\section*{Comments on the Laue circle and the number of streaks at grazing incidence}

\paragraph{On the geometry.}
Let $x$ run along the in-plane part $\mathbf K$ of the incident wavevector, $y$ across it in the surface, and $z$ along the outward normal. Glancing angles are measured from the surface, in vacuum. With $k$ the wavenumber,
\begin{equation}
\mathbf k_i=(K,\,0,\,-k\sin\theta_i),\qquad K=k\cos\theta_i .
\label{eq:ki}
\end{equation}
The surface is static and perfectly periodic, and the scattering is elastic. A rod is called visible if its beam leaves the surface as a propagating wave, $k_z>0$. This is a statement about directions, not intensities.

\paragraph{On the numbers.}
The model of GaAs(001)-$(2\times4)$ used here is a zinc-blende (001) surface with an assumed cubic constant $a=$ 5.6 \AA. Its mesh has period $4a_s$ along $[110]$ and $2a_s$ along $[1\bar10]$, where $a_s=a/\sqrt2$. The beam runs along $[110]$, so the rods met side by side have the spacing
\begin{equation}
g=\frac{2\pi}{2a_s}=\frac{\pi}{a_s}.
\label{eq:g}
\end{equation}
Even orders $m$ belong to the unreconstructed mesh, odd ones are half-order rods. For kinetic energy $E$,
\begin{equation}
k=\frac{\sqrt{E(E+2m_ec^2)}}{\hbar c}.
\label{eq:k}
\end{equation}
At 15 keV this gives $k=$ 632 nm$^{-1}$, against $g=$ 7.93 nm$^{-1}$. The incidence angle is 2 degrees. A flat screen stands normal to $x$ at distance $D=$ 300 mm and reaches 40 mm to either side. Heights on it are counted from the surface plane.

\paragraph{Wrong attempt: the Ewald sphere taken as a plane.}
\emph{This argument is wrong, and so is its answer.} The radius of the sphere is 79.7 times the rod spacing, so the sphere is replaced by its tangent plane at the specular wavevector $\mathbf k_s=(K,0,k\sin\theta_i)$. Writing $\mathbf k_f=\mathbf k_s+\boldsymbol\delta$, one demands
\begin{equation}
\mathbf k_s\cdot\boldsymbol\delta=0 .
\label{eq:plane}
\end{equation}
The rod of order $m$ has $\boldsymbol\delta=(0,\,mg,\,\delta_z)$, hence $k\sin\theta_i\,\delta_z=0$ and $\delta_z=0$. Each rod then gives a beam at the specular height $D\tan\theta_i$, displaced sideways by $mgD/K$. Nothing limits $m$ except the edge of the screen, and the attempt predicts 21 streaks in a straight row.

\paragraph{The symptom.}
The beams of the wrong attempt have
\begin{equation}
|\mathbf k_f|^2=K^2+m^2g^2+k^2\sin^2\theta_i=k^2+m^2g^2 .
\label{eq:symptom}
\end{equation}
All but the specular one ($m=0$) leave with more energy than they brought. For the outermost predicted order, $m=$ 10, the relativistic energy belonging to this wavenumber exceeds the incident one by 233 eV. Elastic scattering allows no gain.

\paragraph{The faulty line.}
It is (\ref{eq:plane}). The condition $|\mathbf k_s+\boldsymbol\delta|^2=k^2$ reads in full
\begin{equation}
2\,\mathbf k_s\cdot\boldsymbol\delta+|\boldsymbol\delta|^2=0 ,
\label{eq:full}
\end{equation}
and the plane drops the second term. The large radius seems to justify this, but $\boldsymbol\delta$ has no component along $\mathbf K$, so the large part of $\mathbf k_s$ does not enter the first term. What remains is $2k\sin\theta_i\,\delta_z$. The sideways term $m^2g^2$ must therefore be compared with $k^2\sin^2\theta_i$, not with $k^2$. For $m=2$ the ratio to $k^2$ is 6.30 × 10⁻⁴, while the ratio to $k^2\sin^2\theta_i$ is 0.517.

\paragraph{The mended derivation.}
Periodicity in the surface gives $\mathbf K_f=\mathbf K+\mathbf G$ for the in-plane part, and elasticity gives $k_z^2=k^2-|\mathbf K+\mathbf G|^2$. Divide by $k^2$ and use $K^2=k^2\cos^2\theta_i$:
\begin{equation}
\sin^2\theta_f=\sin^2\theta_i-\frac{G^2+2\,\mathbf K\cdot\mathbf G}{k^2}.
\label{eq:general}
\end{equation}
In the zeroth zone $\mathbf G=mg\,\hat{\mathbf y}$, so $\mathbf K\cdot\mathbf G=0$ and
\begin{equation}
k_z^2+(mg)^2=k^2\sin^2\theta_i ,\qquad k_z>0 .
\label{eq:circle}
\end{equation}
This is a semicircle in the $(k_y,k_z)$ plane. It stays one on the screen: all these beams share $k_x=K$, so their positions are $Y=Dmg/K$ and $Z=Dk_z/K$, and
\begin{equation}
Y^2+Z^2=D^2\tan^2\theta_i .
\label{eq:screen}
\end{equation}

\paragraph{On the cutoff and the count.}
A positive $k_z^2$ in (\ref{eq:circle}) requires
\begin{equation}
|m|<M,\qquad M=\frac{k\sin\theta_i}{g}.
\label{eq:cutoff}
\end{equation}
For non-integer $M$ the number of visible rods is $2\lfloor M\rfloor+1$. If $M$ is an integer, the orders $m=\pm M$ have $k_z=0$ and are not counted. Beyond the cutoff $k_z$ is imaginary, and the wave decays away from the surface. Here $M=$ 2.78, so the model shows 5 zeroth-zone streaks: the specular one, two half-order ones and two of the unreconstructed mesh.

The cutoff (\ref{eq:cutoff}) is where $k_z^2$ from (\ref{eq:circle}) passes through zero; it is plotted against $m$, taken as continuous for the curve, at 15 keV, 2 degrees and $a=$ 5.6 \AA. The orders $|m|\le2$ lie above zero and give beams, while $|m|=3$ lies below and gives none. The tangent plane keeps $k_z^2$ at its specular value for every order, so it has no cutoff.

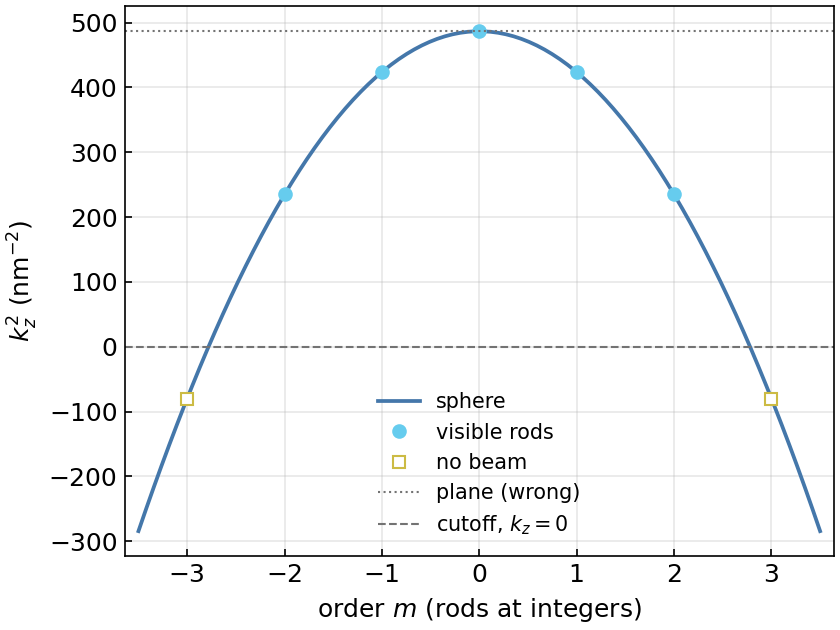

\paragraph{The size of the error.}
The plane predicts 21 streaks where the sphere allows 5. The positions also differ:

\begin{center}
\begin{tabular}{cccc}
\hline
$|m|$ & $|Y|$ (mm) & $Z$, plane (wrong) (mm) & $Z$, sphere (mm)\\
\hline
0 & 0 & 10.5 & 10.5\\
1 & 3.77 & 10.5 & 9.78\\
2 & 7.54 & 10.5 & 7.28\\
3 & 11.3 & 10.5 & no beam\\
\hline
\end{tabular}
\end{center}

At $|m|=2$ the plane puts the beam 3.20 mm too high.

\paragraph{On the words ``zeroth zone''.}
The count does not cover rods with a component of $\mathbf G$ along $\mathbf K$. Put $\mathbf G=(nb,\,mg)$ with $b=2\pi/(4a_s)$. Then (\ref{eq:general}) becomes
\begin{equation}
k_z^2+(mg)^2=k^2\sin^2\theta_i-2Knb-n^2b^2 .
\label{eq:zones}
\end{equation}
For $n\ge1$ the right side is negative in this setting, so these zones give no beam. For $n=-1$ it is positive and describes a larger semicircle, of radius 74.0 nm$^{-1}$ instead of 22.1 nm$^{-1}$. Its beams come in addition to those counted above.

\paragraph{On the word ``streak''.}
A sharp rod meets the sphere in a point. Shift the rod by $p$ along $\mathbf K$, so that $k_z^2=k^2\sin^2\theta_i-m^2g^2-2Kp-p^2$. Differentiation at $p=0$ gives
\begin{equation}
\frac{dk_z}{dp}=-\frac{K}{k_z}.
\label{eq:stretch}
\end{equation}
A small width of the rod along the beam is thus stretched by $K/k_z$ in the vertical direction. For the specular rod the factor is $\cot\theta_i=$ 28.6, which turns the point into a streak.

The same width softens the cutoff. The rod $m=3$ gives a propagating beam once it extends towards $-\mathbf K$ by more than
\begin{equation}
p_3=K-\sqrt{k^2-9g^2},
\label{eq:p3}
\end{equation}
here 0.0633 nm$^{-1}$. A uniformly scattering patch of length $L$ along the beam has a main diffraction maximum that ends at $p=\pm2\pi/L$. Patches shorter than $2\pi/p_3=$ 99.3 nm therefore let part of the third order through. The count of 5 belongs to sharp rods, as (\ref{eq:cutoff}) presupposes.